Butterworth response of a ring-assisted Mach-Zehnder interleaver

Problem

A Mach-Zehnder interferometer is built from two balanced couplers. One arm has an extra length ΔL. The other is coupled to a lossless ring of circumference 2ΔL whose round trip carries an extra phase π. Find the ring coupling that makes the passbands maximally flat, derive the two output powers, and dimension a silicon rib interleaver that sends alternate lines of a frequency comb to separate outputs.

1. Premises and conventions

(a) The light is monochromatic, with time dependence exp(−iωt) and ω = 2πν. A guide of length L multiplies the amplitude by exp(iβL). The squared modulus of an amplitude is a power.

(b) The circuit is linear and carries one mode of one polarisation, without loss or reflection.

(c) The arms and the ring share one propagation constant, linear in frequency over the band considered:

β(ω) = β₀ + n_g(ω − ω₀)/c.

Here n_g is the group index, c is the speed of light in vacuum, and ν₀ = ω₀/2π is the frequency of one comb line. The optical length of the ring is therefore twice that of the delay.

(d) Each coupler acts at a point and is independent of frequency. It turns the incoming amplitudes a and b into

a′ = ra + ikb,  b′ = ika + rb,  with r² + k² = 1,

where r and k are real and non-negative. The two balanced couplers have r = k = 1/√2. From here on r and k refer to the ring coupler, with 0 ≤ r < 1 and power coupling K = k² = 1 − r².

(e) The delay arm carries a trimming phase ψ and the ring carries a trimming phase 2ψ + π, both independent of frequency. The delay phase φ and the round-trip phase θ are then

φ = βΔL + ψ,  θ = 2βΔL + 2ψ + π = 2φ + π.

We write z = exp(iφ), C = cos(φ/2) and S = sin(φ/2). The length common to both arms multiplies both outputs by the same phase factor, which is dropped.

The results below hold under premises (a) to (e).

2. Transmission of the ring

Let a be the amplitude arriving at the ring coupler in the arm, and b the amplitude arriving there in the ring. One round trip turns b′ into b, so b = b′ exp(iθ). The second coupler equation becomes b′ = ika + rb′ exp(iθ), whence

b′ = ika/[1 − r exp(iθ)].

The denominator cannot vanish, because r < 1. Substituting in the first coupler equation and using r² + k² = 1 gives

A = a′/a = r − k² exp(iθ)/[1 − r exp(iθ)] = [r − exp(iθ)]/[1 − r exp(iθ)].

By premise (e), exp(iθ) = −z². Hence

A = (r + z²)/(1 + rz²).  (1)

Equation (1) can be written A = z²(1 + rz⁻²)/(1 + rz²). Since |z| = 1, the two brackets are complex conjugates, and |A| = 1. Thus A = exp(iΦ), with Φ = 2φ − 2 arg(1 + rz²).

Define

D = |1 + rz²|² = 1 + r² + 2r cos 2φ.

The derivative of an argument is the imaginary part of the logarithmic derivative, so

d arg(1 + rz²)/dφ = Re[2rz²/(1 + rz²)] = 2r(r + cos 2φ)/D.  (2)

The phase slope of the ring follows:

dΦ/dφ = 2 − 4r(r + cos 2φ)/D = 2(1 − r²)/D.  (3)

3. The two outputs for arbitrary coupling

Send unit amplitude into the first coupler on the side of the ring arm. The amplitudes leaving that coupler are 1/√2 in the ring arm and i/√2 in the delay arm. They reach the second coupler as A/√2 and iz/√2. Call the output on the side of the ring arm the bar port (b), and the other the cross port (x). Premise (d) gives

t_b = (A − z)/2,  t_x = i(A + z)/2.  (4)

The powers P_b = |t_b|² and P_x = |t_x|² are complementary, because the interference terms cancel in their sum:

P_b + P_x = (|A|² + |z|²)/2 = 1.

Insert (1) in (4) and bring each expression over the denominator 1 + rz². The numerators are cubics, which factorise as

(A − z)(1 + rz²) = r − z + z² − rz³ = (1 − z)[r − (1 − r)z + rz²],

(A + z)(1 + rz²) = r + z + z² + rz³ = (1 + z)[r + (1 − r)z + rz²].  (5)

Since 1 + z² = 2z cos φ, the square brackets equal z[2r cos φ − (1 − r)] and z[2r cos φ + (1 − r)]. The remaining factors are

1 − z = −2iS exp(iφ/2),  1 + z = 2C exp(iφ/2).  (6)

Taking squared moduli yields

P_b = S²[2r cos φ − (1 − r)]²/D,

P_x = C²[2r cos φ + (1 − r)]²/D.  (7)

For every allowed r, all the power leaves by the cross port at φ = 0 and by the bar port at φ = π. Replacing φ by φ + π exchanges P_b and P_x, so the two ports have the same passband shape, displaced by half a period.

For r = 0, equation (7) reduces to P_b = S² and P_x = C². The ring is then a simple delay 2ΔL, and the circuit is a plain Mach-Zehnder interferometer with path difference ΔL. This case serves as the comparison below.

4. The condition of maximal flatness

Near φ = 0 we have S² = φ²/4 + O(φ⁴). The bracket in P_b tends to 3r − 1, and D tends to (1 + r)². Therefore

P_b = (3r − 1)²φ²/[4(1 + r)²] + O(φ⁴).

As P_x = 1 − P_b, the cross passband has a non-zero curvature at its centre unless 3r − 1 = 0. The flattest passband of the family thus has

r = 1/3,  K = 1 − 1/9 = 8/9.  (8)

Equation (3) gives the meaning of this condition. At φ = 0 the offset π puts the ring midway between two resonances, where its phase slope is 2(1 − r)/(1 + r). For r = 1/3 this slope is 1, the slope of the delay arm. The two arms then stay in phase to first order as the frequency moves.

5. The Butterworth response

With r = 1/3 the cubics in (5) become

(1 − 3z + 3z² − z³)/3 = (1 − z)³/3,

(1 + 3z + 3z² + z³)/3 = (1 + z)³/3,

and the denominator is (3 + z²)/3. Equations (4) and (6) then give

t_b = (1 − z)³/[2(3 + z²)] = 4iS³ exp(3iφ/2)/(3 + z²),

t_x = i(1 + z)³/[2(3 + z²)] = 4iC³ exp(3iφ/2)/(3 + z²).  (9)

Using cos 2φ = 1 − 2 sin²φ and sin φ = 2SC, the squared modulus of the denominator is

|3 + z²|² = 10 + 6 cos 2φ = 16(1 − 3S²C²).

Cubing C² + S² = 1 gives C⁶ + S⁶ + 3S²C² = 1, so that |3 + z²|² = 16(C⁶ + S⁶). The factor 16 cancels against the numerators, and the result is

P_x = cos⁶(φ/2)/[cos⁶(φ/2) + sin⁶(φ/2)],

P_b = sin⁶(φ/2)/[cos⁶(φ/2) + sin⁶(φ/2)].  (10)

A Butterworth response of order N is defined by the power transmission 1/(1 + Ω²ᴺ) in a frequency variable Ω. With Ω = tan(φ/2), equation (10) reads

P_x = 1/(1 + Ω⁶),  P_b = Ω⁶/(1 + Ω⁶).  (11)

The cross port is the Butterworth low-pass response of order 3 in Ω, and the bar port is its high-pass complement.

The amplitude has the Butterworth form as well. Put p = (1 − z)/(1 + z), which equals −iΩ by (6). Then z = (1 − p)/(1 + p), 1 + z = 2/(1 + p) and 3 + z² = 4(1 + p + p²)/(1 + p)². Equation (9) becomes

t_x = i/[(1 + p)(1 + p + p²)].

Its poles, p = −1 and p = exp(±2πi/3), are the three roots of p⁶ = 1 in the left half-plane.

Two properties follow from (11). First, P_b = φ⁶/64 + O(φ⁸), so the first five derivatives of both powers vanish at the band centre. Second, Ω increases monotonically on 0 ≤ φ < π, so P_x falls from 1 to 0 without ripple and passes through 1/2 at φ = π/2.

6. Frequency scale, bandwidth and delay

Let the comb lines lie at ν₀ + jΔν, with j an integer. Choose ψ so that φ is a multiple of 2π at ν₀. By premise (c), and apart from that multiple,

φ = 2π(ν − ν₀)T,  T = n_gΔL/c.

Neighbouring lines leave by opposite ports if φ advances by π from one line to the next. This requires

T = 1/(2Δν),  ΔL = c/(2n_gΔν),  φ = π(ν − ν₀)/Δν.  (12)

Even lines then leave by the cross port and odd lines by the bar port. Each output has the period 2Δν.

Allow at most a fraction ε < 1/2 of the power to reach the wrong port. Around an even line, (11) turns this demand into Ω⁶ ≤ ε/(1 − ε), that is, |φ| ≤ 2 arctan{[ε/(1 − ε)]^(1/6)}. By (12), the full width of the permitted window is

B = (4Δν/π) arctan{[ε/(1 − ε)]^(1/6)}.  (13)

The exchange symmetry of section 3 gives the same width around an odd line. The plain interferometer has P_b = Ω²/(1 + Ω²), and the same steps give

B₀ = (4Δν/π) arctan{[ε/(1 − ε)]^(1/2)}.  (14)

Define the extinction ratio in decibels as X = 10 log₁₀(P_x/P_b). For 0 < |φ| < π/2,

X = −60 log₁₀|Ω| with the ring,  X₀ = −20 log₁₀|Ω| for the plain interferometer.  (15)

At equal detuning the ring therefore triples the extinction ratio in decibels.

By (9), both outputs have the phase 3φ/2 − arg(3 + z²), apart from a constant and the sign changes of S³ and C³. Where the amplitude is non-zero, the group delay is the derivative of this phase with respect to ω. Using dφ/dω = T and equation (2) with r = 1/3,

τ = T[3/2 − (1 + 3 cos 2φ)/(5 + 3 cos 2φ)] = T[1/2 + 4/(5 + 3 cos 2φ)].  (16)

This delay, counted in addition to that of the common arm length, is T at a comb line and 5T/2 at the half-power points.

7. Numerical illustration

Take a comb with Δν = 200 GHz and a model silicon rib waveguide with an assumed group index n_g = 3.8. The lengths below belong to this model. The powers, bandwidths and delays do not depend on n_g once (12) is met.

Equation (12) gives T = 2.50 ps and ΔL = 197 µm. The ring has the circumference 2ΔL = 394 µm, which for a circle means a radius of 62.8 µm. Its power coupling is K = 8/9, and each output carries lines spaced by 400 GHz.

For light detuned from an even line, equations (10) and (15) give the following values. The plain interferometer has P_b = S².

Detuning (GHz) | P_b with ring | P_b plain | X (dB) | X₀ (dB)
10 | 2.38 × 10⁻⁷ | 0.00616 | 66.2 | 22.1
25 | 6.19 × 10⁻⁵ | 0.0381 | 42.1 | 14.0
50 | 0.00503 | 0.146 | 23.0 | 7.7
75 | 0.0817 | 0.309 | 10.5 | 3.5

Both circuits divide the power equally at a detuning of 100 GHz. By (16), the group delay of the ring-assisted circuit rises from 2.50 ps on a line to 6.25 ps at that detuning.

For a permitted leakage ε = 0.01, equation (13) gives a window of B = 111 GHz around each comb line, while (14) gives B₀ = 25.5 GHz. The ring widens the window by a factor of 4.34.

The plot below shows both output powers against the detuning from an even line, over one period for Δν = 200 GHz, with the ring (K = 8/9) and for the plain interferometer. Both circuits switch completely from one comb line to the next and divide the power equally at ±100 GHz, but the ring flattens the passbands and steepens their edges without adding ripple. The marks at ±B/2 bound the window of 111 GHz in which the ring-assisted circuit sends at most ε = 0.01 of the power to the bar port.

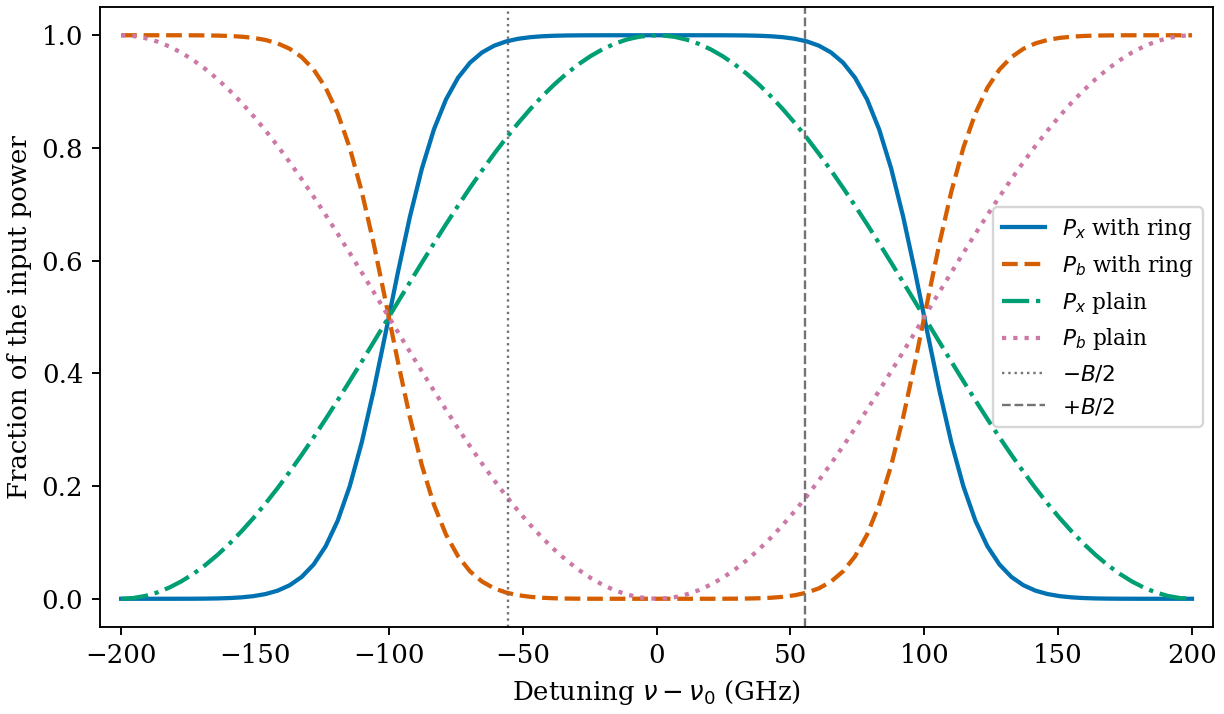

